# Closing the ν = 4 gap

A two-dimensional electron gas with Rashba and Zeeman coupling is modelled as non-interacting electrons in unbroadened Landau levels. Each curve gives the gap above the $\nu$ lowest levels, in units of the cyclotron energy $\hbar\omega_c$. Markers show where exactly $\nu$ levels are full at density $n=3.0\times10^{11}$ cm⁻².

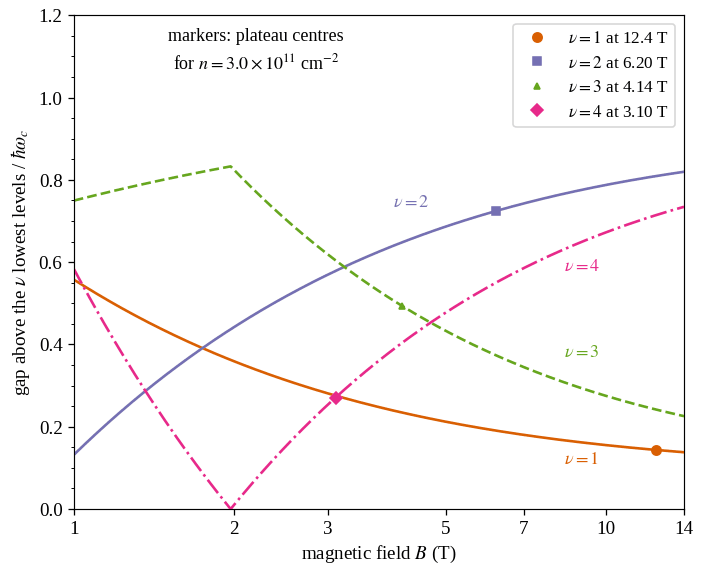

With all other parameters fixed, which density puts the centre of filling $\nu=4$ where its gap vanishes?

**A.** $1.4\times10^{11}$ cm⁻²  
**B.** $1.9\times10^{11}$ cm⁻²  
**C.** $3.0\times10^{11}$ cm⁻²  
**D.** $4.7\times10^{11}$ cm⁻²

**Answer: B.** The magenta curve reaches zero just below 2 T. Density moves the markers but leaves the curves alone. At fixed filling $n\propto B$, so $n\approx3.0\times(1.97/3.10)\times10^{11}=1.9\times10^{11}$ cm⁻².

- **A** brings the green $\nu=3$ marker to that field. There its gap peaks: the fourth and fifth levels cross, while the third stays well below.
- **C** leaves the magenta diamond at 3.10 T, with a gap near 0.27. Lowering only the field to 1.97 T gives $\nu\approx6.3$, so the crossing levels lie below the Fermi level.
- **D** inverts the field ratio. The diamond moves up to about 4.9 T, where the gap is larger, near 0.47.

Timing: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
